**Problem.** A Ti contact to n-type β-Ga₂O₃ has a thermionic barrier $\phi$. A thick degenerate layer of Al-doped ZnO, with its conduction-band edge at the Fermi level, is placed between them. Find the division of $\phi$ between the two interfaces that gives the least zero-bias contact resistivity, and find that resistivity.

## Premises and conventions

Energies are measured from the common equilibrium Fermi level. The elementary charge $q$ is positive, $k$ is the Boltzmann constant, and $\phi$, $\phi_1$, $\phi_2$ are energies. Current is counted as positive when electrons flow from Ti to Ga₂O₃, and $V$ is the Fermi-level drop in that direction divided by $q$.

1. **Band alignment.** The barriers follow from the metal work function $W$ and the electron affinities $\chi_O$ (oxide) and $\chi_S$ (semiconductor), without interface dipoles. Here $W\ge\chi_O\ge\chi_S$.
2. **Interlayer.** The oxide is thick enough to contain its band bending at the Ti side and a neutral region beyond it. In the neutral region, and up to the Ga₂O₃ interface, its band edge lies at the Fermi level.
3. **Thermalisation.** Electrons in the neutral oxide have a Fermi distribution at the lattice temperature $T$, with one quasi-Fermi level. The voltage drop inside this region is set to zero, as are the drops inside Ti and Ga₂O₃ away from the barriers.
4. **Emission.** Electrons cross each barrier above its top, without tunnelling or reflection. States at the top that move away from a reservoir are filled according to that reservoir's distribution.
5. **Equal Richardson constants.** At both barrier tops the electrons have the same isotropic parabolic mass $m$. The direct contact, used for comparison, has this mass too.

## Step 1: the constraint on the two barriers

At the Ti/oxide interface the oxide band edge lies above the Fermi level by

$$\phi_1=W-\chi_O .$$

The edge then falls to the Fermi level in the neutral oxide. At the second interface the Ga₂O₃ edge lies above the oxide edge, and hence above the Fermi level, by

$$\phi_2=\chi_O-\chi_S .$$

The sum does not depend on the oxide:

$$\phi_1+\phi_2=W-\chi_S=\phi ,\qquad \phi_1,\phi_2\ge 0 .$$

This is the barrier of the direct contact. Choosing the oxide affinity therefore divides a fixed total.

## Step 2: conductance of one barrier

Consider a barrier top at energy $E_b$ and a reservoir with Fermi level $\mu$. With two spin states per phase-space volume $h^3$, the current density emitted by this reservoir is

$$J_{\rm em}=\frac{2q}{h^3}\int_{p_x>0}\frac{p_x}{m}\,
\frac{d^3p}{\exp\!\left[(E_b+p^2/2m-\mu)/kT\right]+1}.$$

Let $\varepsilon_x=p_x^2/2m$ and let $\varepsilon_t$ be the kinetic energy of motion along the interface. Then $p_x\,dp_x/m=d\varepsilon_x$, and the lateral momentum element is $2\pi m\,d\varepsilon_t$. The integrand depends on $\varepsilon=\varepsilon_x+\varepsilon_t$ alone. The line of constant $\varepsilon$ in the quadrant $\varepsilon_x,\varepsilon_t\ge0$ contributes a weight $\varepsilon$. With $s=\varepsilon/kT$,

$$J_{\rm em}=AT^2\,I\!\left(\frac{E_b-\mu}{kT}\right),\qquad
I(x)=\int_0^\infty\frac{s\,ds}{e^{s+x}+1},\qquad
A=\frac{4\pi q m k^2}{h^3}.$$

The net current density is the difference between the emissions from the two sides:

$$J=AT^2\left[I\!\left(\frac{E_b-\mu_L}{kT}\right)-I\!\left(\frac{E_b-\mu_R}{kT}\right)\right],\qquad \mu_L-\mu_R=qV .$$

At $V=0$ the two terms have equal derivatives with respect to $E_b$, which cancel. A shift of the barrier top with bias therefore does not affect the zero-bias conductance. What remains is

$$\left.\frac{dJ}{dV}\right|_0=-\frac{qAT}{k}\,I'(x),\qquad x=\frac{E_b}{kT}.$$

Integration by parts gives

$$-I'(x)=\int_0^\infty\frac{ds}{e^{s+x}+1}
=\Big[-\ln\!\left(1+e^{-s-x}\right)\Big]_0^\infty=\ln\!\left(1+e^{-x}\right).$$

The resistivity of one barrier is the reciprocal of its conductance per area:

$$r(x)=\frac{k}{qAT}\,g(x),\qquad g(x)=\frac{1}{\ln(1+e^{-x})}.$$

## Step 3: addition of the two resistivities

In the steady state the same $J$ crosses both barriers. By premise 3 the total Fermi-level drop is the sum of the drops at the two barriers. To first order in $J$ this gives $V=J\,[r(x_1)+r(x_2)]$, so

$$\rho=\frac{k}{qAT}\left[g(x_1)+g(x_2)\right],\qquad x_i=\frac{\phi_i}{kT},\qquad x_1+x_2=\frac{\phi}{kT}.$$

## Step 4: the best division

Write $L=\ln(1+e^{-x})$ and $f=1/(e^x+1)$. Then $L'=-f$ and $L''=f(1-f)$. Since $f/(1-f)=e^{-x}$,

$$g''=\frac{2L'^2-LL''}{L^3}=\frac{f(1-f)}{L^3}\left(2e^{-x}-L\right).$$

For $y>0$, $\ln(1+y)<y$. Hence $L<e^{-x}<2e^{-x}$, and $g''>0$. The function $g$ is strictly convex, so at fixed $x_1+x_2$

$$g(x_1)+g(x_2)\ge 2\,g\!\left(\frac{x_1+x_2}{2}\right),$$

with equality if and only if $x_1=x_2$. The unique minimum is at

$$\phi_1=\phi_2=\frac{\phi}{2},\qquad\text{that is,}\qquad \chi_O=\frac{W+\chi_S}{2}.$$

With $u=e^{-\phi/(2kT)}$, its value is

$$\rho_{\min}=\frac{2k}{qAT\,\ln(1+u)} .$$

## Step 5: the thermionic exponential

The logarithm can be bounded on both sides. The difference $\ln(1+u)-2u/(2+u)$ vanishes at $u=0$ and has the derivative

$$\frac{1}{1+u}-\frac{4}{(2+u)^2}=\frac{u^2}{(1+u)(2+u)^2}>0\qquad(u>0).$$

Thus $2u/(2+u)<\ln(1+u)<u$, and taking reciprocals gives

$$\frac1u<\frac{1}{\ln(1+u)}<\frac1u+\frac12 .$$

For $\phi/2\gg kT$, where $u\ll1$, the term $1/u$ dominates and

$$\boxed{\;\rho_{\min}\simeq\frac{2k}{qAT}\,\exp\!\left(\frac{\phi}{2kT}\right)\;}$$

The full expression exceeds the boxed one by a fraction smaller than $u/2$.

The same bound, applied to each barrier, gives $g(x)\simeq e^x$ for $x\gg1$. For an unequal division $\phi_{1,2}=\phi/2\pm\delta$, with both barriers much larger than $kT$,

$$\rho\simeq\frac{k}{qAT}\,e^{\phi/(2kT)}\left(e^{\delta/kT}+e^{-\delta/kT}\right)
=\rho_{\min}\cosh\frac{\delta}{kT}.$$

## Step 6: comparison with the direct contact

The direct contact has $\rho_0=(k/qAT)\,g(\phi/kT)$. The equally divided barrier has the lower resistivity if $2/\ln(1+u)<1/\ln(1+u^2)$. This means $1+u>(1+u^2)^2$, or, after division by $u$,

$$2u+u^3<1 .$$

The left side increases with $u$, so the condition sets a lower limit on the barrier: $\phi>$ 1.58 $kT$. For $\phi\gg kT$ the improvement factor is

$$\frac{\rho_0}{\rho_{\min}}\simeq\frac12\exp\!\left(\frac{\phi}{2kT}\right).$$

## Numerical illustration: Ti / Al-doped ZnO / β-Ga₂O₃

Take $T=$ 300 K and an assumed total barrier $\phi=$ 0.6 eV. The electron mass of ZnO is 0.24 $m_e$ (compiled low-temperature value, Karazhanov 2005). The model assumes this mass for the Al-doped layer at the stated temperature and, by premise 5, for the Ga₂O₃ barrier top. The results are those of this model.

The Richardson constant is

$A=4\pi qmk^2/h^3=$ 28.8 A cm⁻² K⁻².

The prefactor is $k/(qAT)=$ 9.96 × 10⁻⁹ Ω cm², and the half-barrier exponent is $\phi/(2kT)=$ 11.6. An assumed misplacement $\delta=$ 0.05 eV of the oxide band edge supplies the unequal case.

| Contact | Barriers (eV) | Resistivity (Ω cm²) |
|---|---:|---:|
| Direct | 0.60 | 120 |
| Unequal division | 0.35 and 0.25 | 0.00771 |
| Equal division | 0.30 and 0.30 | 0.00218 |

The table uses the exponential forms. By the bound of Step 5, the relative correction to each entry is below $u/2=$ 4.6 × 10⁻⁶.

Equal division lowers the resistivity of the direct contact by a factor of 5.48 × 10⁴. The misplaced band edge raises the minimum by a factor of $\cosh(\delta/kT)=$ 3.53.

The resistivity has a single minimum, at $\phi_1=\phi/2$, and rises on both sides towards the value of the direct contact. The curve shows the full sum of Step 3 against $\phi_1$, with $\phi=$ 0.6 eV, $T=$ 300 K and $m=$ 0.24 $m_e$ held fixed.

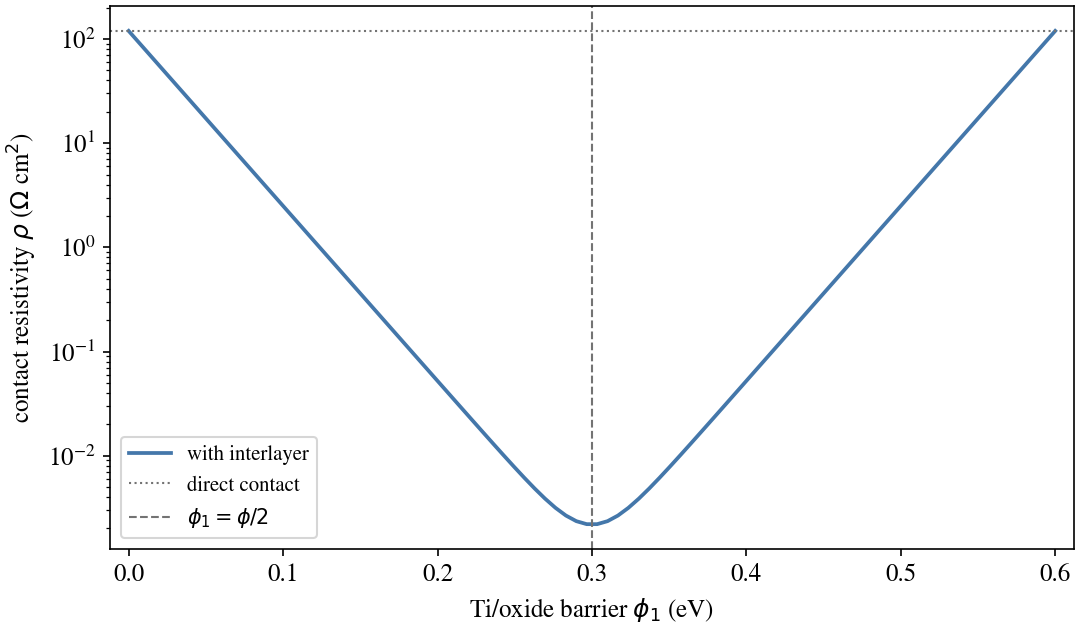

**Answer.** The best interlayer places half of the barrier at each interface. In the model contact this gives $\rho_{\min}=$ 0.00218 Ω cm².